\section*{Smallest printable pitch with a partially coherent disc source}

A grating image carries a pattern when at least two diffraction orders of the mask, launched by the same source point, reach the wafer together and interfere. The derivation below turns this statement into a bound on the pitch. It then computes the image contrast next to that bound and ends with a g-line stepper.

\subsection*{Premises and conventions}

\begin{enumerate}
\item All lengths are measured on the wafer side: mask dimensions are divided by the reduction ratio of the lens, and the image axes are oriented like the mask axes. The vacuum wavelength is $\lambda$ and the wafer-side numerical aperture is $\mathrm{NA}$.
\item The mask is a binary grating, infinitely extended, with pitch $p$ along $x$. Its amplitude transmittance $t(x)$ is 1 in clear spaces of width $w$ and 0 in the lines, with $0<w<p$. One space is centred at $x=0$.
\item The mask is thin: the field behind it is $t(x)$ times the incident field, for every angle of incidence used. The field is treated as a scalar.
\item The lens is free of aberrations and in focus. It transmits a plane wave with unit amplitude if its transverse spatial frequency has magnitude at most $\mathrm{NA}/\lambda$, and blocks it otherwise.
\item Each source point illuminates the mask with one plane wave. Different source points are mutually incoherent, so their image intensities add. The source is a uniform disc whose edge corresponds to the transverse frequency $\sigma\,\mathrm{NA}/\lambda$, with $0<\sigma\le 1$. The coherent case is the limit $\sigma\to 0$.
\item ``Printable'' means that the image intensity varies with $x$. No resist threshold enters.
\end{enumerate}

Transverse frequencies are expressed in units of $\mathrm{NA}/\lambda$. The pupil is then the unit disc, described by $P(\mathbf g)=1$ for $|\mathbf g|\le 1$ and $P(\mathbf g)=0$ otherwise. A source point is a vector $\mathbf s=(s_x,s_y)$ with $|\mathbf s|\le\sigma$. The grating enters through the normalised frequency
\begin{equation}
u=\frac{\lambda}{p\,\mathrm{NA}} .
\end{equation}
A small pitch corresponds to a large $u$.

\subsection*{Step 1: diffraction orders of the mask}

The periodic transmittance has the Fourier series
\begin{equation}
t(x)=\sum_{m=-\infty}^{\infty}a_m e^{2\pi i m x/p},\qquad
a_m=\frac1p\int_{-w/2}^{w/2}e^{-2\pi i m x/p}\,dx .
\end{equation}
The odd part of the exponential integrates to zero, which leaves
\begin{equation}
a_0=\frac wp,\qquad a_m=\frac{\sin(\pi m w/p)}{\pi m}\quad(m\neq0).
\end{equation}
The coefficients are real and $a_{-m}=a_m$. Because $0<w/p<1$, both $a_0$ and $a_1$ are positive.

The source point $\mathbf s$ supplies the incident wave $e^{2\pi i(\mathrm{NA}/\lambda)\mathbf s\cdot\mathbf r}$. Multiplication by $t(x)$ shifts its frequency by $m/p$, which is $mu$ in normalised units. Order $m$ therefore arrives at the pupil position $\mathbf s+mu\,\hat{\mathbf x}$. The tilt of the illumination moves all orders together and leaves their spacing $u$ unchanged.

\subsection*{Step 2: intensity from the whole source}

The field at the wafer due to one source point is
\begin{equation}
E_{\mathbf s}(\mathbf r)=e^{2\pi i(\mathrm{NA}/\lambda)\mathbf s\cdot\mathbf r}
\sum_m a_m P(\mathbf s+mu\,\hat{\mathbf x})\,e^{2\pi i m x/p}.
\end{equation}
The factor in front of the sum has modulus 1 and drops out of $|E_{\mathbf s}|^2$. Averaging over the source disc, whose area is $\pi\sigma^2$, gives
\begin{equation}
I(x)=\sum_{m,n}a_m a_n T_{mn}\,e^{2\pi i(m-n)x/p},
\end{equation}
\begin{equation}
T_{mn}=\frac1{\pi\sigma^2}\int_{|\mathbf s|\le\sigma}
P(\mathbf s+mu\,\hat{\mathbf x})\,P(\mathbf s+nu\,\hat{\mathbf x})\,d^2s .
\end{equation}
The number $T_{mn}$ is the fraction of the source for which orders $m$ and $n$ both pass the lens. With this normalisation a fully clear mask has intensity 1. Terms with $m=n$ are constant in $x$. Modulation can come from terms with $m\ne n$, and such a term requires a non-zero $T_{mn}$.

Since $\sigma\le1$, every source point lies inside the pupil. The zeroth order passes for the whole source, and $T_{00}=1$.

\subsection*{Step 3: no modulation at or below the limiting pitch}

Let $u\ge1+\sigma$. For every $m\neq0$ the triangle inequality gives
\begin{equation}
|\mathbf s+mu\,\hat{\mathbf x}|\ \ge\ |m|u-|\mathbf s|\ \ge\ u-\sigma\ \ge\ 1 .
\end{equation}
All non-zero orders fall outside the pupil or on its rim. For a given $m$, the rim is reached by at most one source point, which has zero area and contributes nothing to the integral. Hence every $T_{mn}$ except $T_{00}$ vanishes, and
\begin{equation}
I(x)=a_0^2 .
\end{equation}
The image is uniform. Modulation therefore requires $u<1+\sigma$.

\subsection*{Step 4: modulation just above the limiting pitch}

Now let
\begin{equation}
\frac{1+\sigma}{2}\le u<1+\sigma .
\end{equation}
For $|m|\ge2$ the same inequality gives $|\mathbf s+mu\,\hat{\mathbf x}|\ge2u-\sigma\ge1$, so these orders do not contribute. Orders $0$ and $\pm1$ remain. Two fractions of the source describe them:
\begin{itemize}
\item $W=T_{10}$, the fraction for which order $+1$ passes. By the mirror symmetry of the source, $T_{-1,0}=W$. Because $P^2=P$, also $T_{11}=T_{-1,-1}=W$.
\item $V=T_{1,-1}$, the fraction for which both first orders pass.
\end{itemize}
Collecting the nine terms of the double sum yields
\begin{equation}
I(x)=a_0^2+2a_1^2W+4a_0a_1W\cos\frac{2\pi x}{p}+2a_1^2V\cos\frac{4\pi x}{p}.
\end{equation}

It remains to show that $W>0$. Take the edge point $\mathbf s=-\sigma\hat{\mathbf x}$. Its first order sits at $(u-\sigma)\hat{\mathbf x}$. The assumed range gives $u-\sigma<1$, and $u-\sigma\ge(1-\sigma)/2\ge0$ because $\sigma\le1$. This position is strictly inside the pupil. By continuity the first order also passes for all source points sufficiently near that edge point, and these occupy a positive area. So $W>0$, the coefficient $4a_0a_1W$ is positive, and the image is modulated with the period $p$ of the grating.

\subsection*{Result}

Step 3 excludes every pitch with $u\ge1+\sigma$. Step 4 shows modulation for pitches arbitrarily close to that boundary on the other side. Substituting $u=\lambda/(p\,\mathrm{NA})$ into $u<1+\sigma$ gives the condition
\begin{equation}
\boxed{\,p>p_{\min}=\frac{\lambda}{\mathrm{NA}\,(1+\sigma)},\qquad 0<\sigma\le1\,}
\end{equation}
The value $p_{\min}$ is a lower bound that is approached and not attained: at $p=p_{\min}$ the image is uniform. The range of Step 4 corresponds to $p_{\min}<p\le2p_{\min}$.

The two ends of the range of $\sigma$ are
\begin{equation}
\lim_{\sigma\to0}p_{\min}=\frac{\lambda}{\mathrm{NA}},\qquad
p_{\min}\big|_{\sigma=1}=\frac{\lambda}{2\,\mathrm{NA}} .
\end{equation}
The formula cannot be continued beyond $\sigma=1$. Two different orders are separated by at least $u$, while two points of the unit disc are separated by at most 2. For $u\ge2$ no source point of any position can send two orders through the pupil, except for a set of zero area. Thus $\lambda/(2\,\mathrm{NA})$ bounds the pitch from below for a disc of any size.

\subsection*{Step 5: contrast between the coherent limit and the new limit}

The pitches gained by opening the source from a point to a disc satisfy $p_{\min}<p\le\lambda/\mathrm{NA}$, or $1\le u<1+\sigma$. This interval lies inside the range of Step 4, since $(1+\sigma)/2\le1$.

In this interval $V=0$. If both first orders pass, then
\begin{equation}
2\ \ge\ |\mathbf s+u\hat{\mathbf x}|^2+|\mathbf s-u\hat{\mathbf x}|^2
=2|\mathbf s|^2+2u^2 ,
\end{equation}
so $|\mathbf s|^2\le1-u^2\le0$, which at most the single point $\mathbf s=0$ can fulfil. Each source point thus sends either two orders or one order to the wafer, apart from a set of zero area. A fraction $2W$ of the source produces fringes, and the fraction $1-2W$ produces a uniform background.

For equal lines and spaces, $w=p/2$, the coefficients are $a_0=1/2$ and $a_1=1/\pi$. The image becomes
\begin{equation}
I(x)=\frac14+\frac{2W}{\pi^2}+\frac{2W}{\pi}\cos\frac{2\pi x}{p}.
\end{equation}
With the contrast defined as $C=(I_{\max}-I_{\min})/(I_{\max}+I_{\min})$, the ratio of the cosine amplitude to the mean is
\begin{equation}
C=\frac{2W/\pi}{1/4+2W/\pi^2}=\frac{8\pi W}{\pi^2+8W}.
\end{equation}

The fraction $W$ follows from the overlap area $A$ of two discs. After the reflection $s_x\to-s_x$, which preserves the source, the source points in question satisfy $|\mathbf s|\le\sigma$ and $|\mathbf s-u\hat{\mathbf x}|\le1$. Define
\begin{equation}
d_1=\frac{u^2+\sigma^2-1}{2u},\qquad d_2=u-d_1=\frac{u^2+1-\sigma^2}{2u}.
\end{equation}
Direct expansion shows
\begin{equation}
\bigl(|\mathbf s|^2-\sigma^2\bigr)-\bigl(|\mathbf s-u\hat{\mathbf x}|^2-1\bigr)=2u\,(s_x-d_1).
\end{equation}
For $s_x\ge d_1$ the first bracket is at least as large as the second, so membership in the source disc implies membership in the shifted pupil. For $s_x<d_1$ the implication is reversed. The overlap is therefore a segment of the source disc at distance $d_1$ from its centre plus a segment of the pupil disc at distance $d_2$ from its centre.

A segment of a disc of radius $R$, cut at distance $d$, has the area
\begin{equation}
\int_d^R2\sqrt{R^2-y^2}\,dy=R^2\arccos\frac dR-d\sqrt{R^2-d^2}.
\end{equation}
Both segments share the same chord. Its half length $b$ obeys $b^2=\sigma^2-d_1^2=1-d_2^2$, because $d_2^2-d_1^2=u(d_2-d_1)=1-\sigma^2$. Adding the segments and using $d_1+d_2=u$ gives
\begin{equation}
W=\frac{A}{\pi\sigma^2},\qquad
A=\sigma^2\arccos\frac{d_1}{\sigma}+\arccos d_2-u\,b .
\end{equation}

\subsection*{Step 6: how the contrast vanishes}

The derivative of a segment area with respect to its distance $d$ is minus the chord length, $-2b$. Since $d_1+d_2=u$,
\begin{equation}
\frac{dA}{du}=-2b\left(\frac{dd_1}{du}+\frac{dd_2}{du}\right)=-2b .
\end{equation}
So $W$ falls as the pitch shrinks. Because $dC/dW=8\pi^3/(\pi^2+8W)^2>0$, the contrast falls with it.

Let $\varepsilon=1+\sigma-u$ be the distance from the limit, at fixed $\sigma$. Factorising $\sigma^2-d_1^2$ gives
\begin{equation}
b^2=\frac{\bigl[1-(u-\sigma)^2\bigr]\bigl[(u+\sigma)^2-1\bigr]}{4u^2}
=\frac{2\sigma}{1+\sigma}\,\varepsilon+O(\varepsilon^2).
\end{equation}
The area vanishes at $\varepsilon=0$, and $dA/d\varepsilon=2b$. Integration yields the leading behaviour
\begin{equation}
A\simeq\frac43\sqrt{\frac{2\sigma}{1+\sigma}}\;\varepsilon^{3/2},\qquad
C\simeq\frac{8}{\pi}\,\frac{A}{\pi\sigma^2}\qquad(\varepsilon\to0).
\end{equation}
The contrast reaches zero continuously, with the power $3/2$ of the distance from the limit. Its slope at $p_{\min}$ is zero as well.

\subsection*{Numerical illustration: a g-line stepper}

Take $\lambda=$ 436 nm, $\mathrm{NA}=$ 0.35 and $\sigma=$ 0.2. The limiting pitch is
\begin{equation}
p_{\min}=\frac{\lambda}{\mathrm{NA}(1+\sigma)}=\text{1038 nm}.
\end{equation}
The coherent limit $\lambda/\mathrm{NA}$ of the same lens is 1246 nm, and the value for $\sigma=1$ is 622.9 nm.

Consider first a grating of equal lines and spaces with a pitch of 1100 nm, which lies between $p_{\min}$ and the coherent limit. The steps are:
\begin{enumerate}
\item The normalised frequency is $u=$ 1.132. It exceeds 1, so the axial source point sends no first order through the lens. It is below $1+\sigma=$ 1.2, so source points near the two edge points $\pm\sigma\hat{\mathbf x}$ do.
\item The segment distances are $d_1=$ 0.142 and $d_2=$ 0.990, and the half chord is $b=$ 0.140.
\item The overlap area is $A=$ 0.0130, which gives $W=$ 0.103. The fraction of the source that forms fringes is $2W=$ 0.207.
\item The intensity, relative to a clear mask, varies between 0.205 at the line centres and 0.337 at the space centres. The contrast is $C=$ 0.243.
\end{enumerate}

Reducing the pitch to 1000 nm raises the normalised frequency to $u=$ 1.246, which is larger than $1+\sigma$. By Step 3 all first orders are blocked, and the image is uniform with intensity $a_0^2=1/4$.

The plot below shows the contrast $C$ of equal lines and spaces against the pitch, up to the coherent limit, for three values of $\sigma$ at fixed $\lambda=$ 436 nm and $\mathrm{NA}=$ 0.35. Each curve rises from zero at its own $p_{\min}$ with zero slope, and a larger $\sigma$ moves this onset to a smaller pitch. The curves cross, so that close to $\lambda/\mathrm{NA}$ the smallest of the three sources gives the highest contrast.

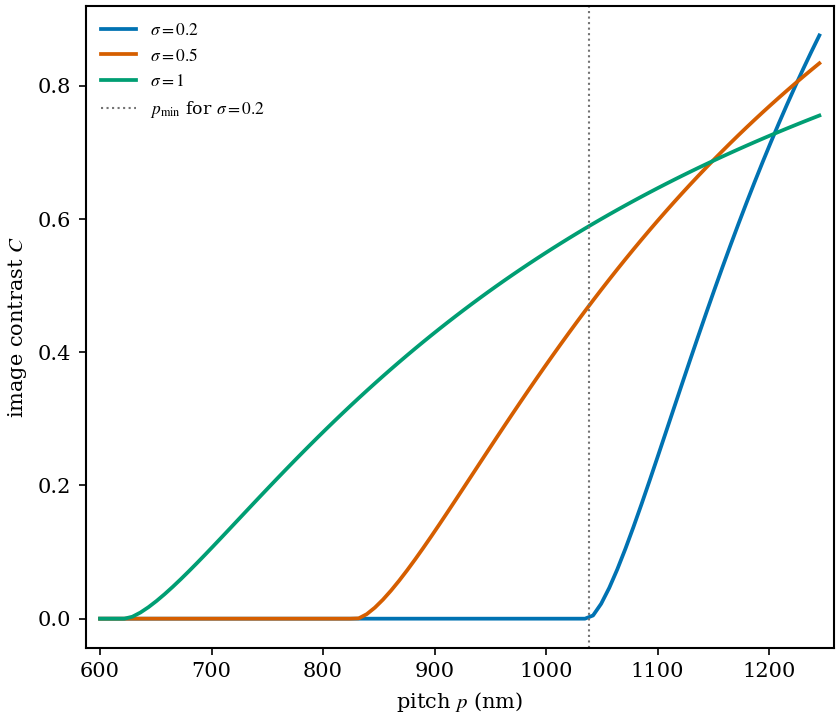

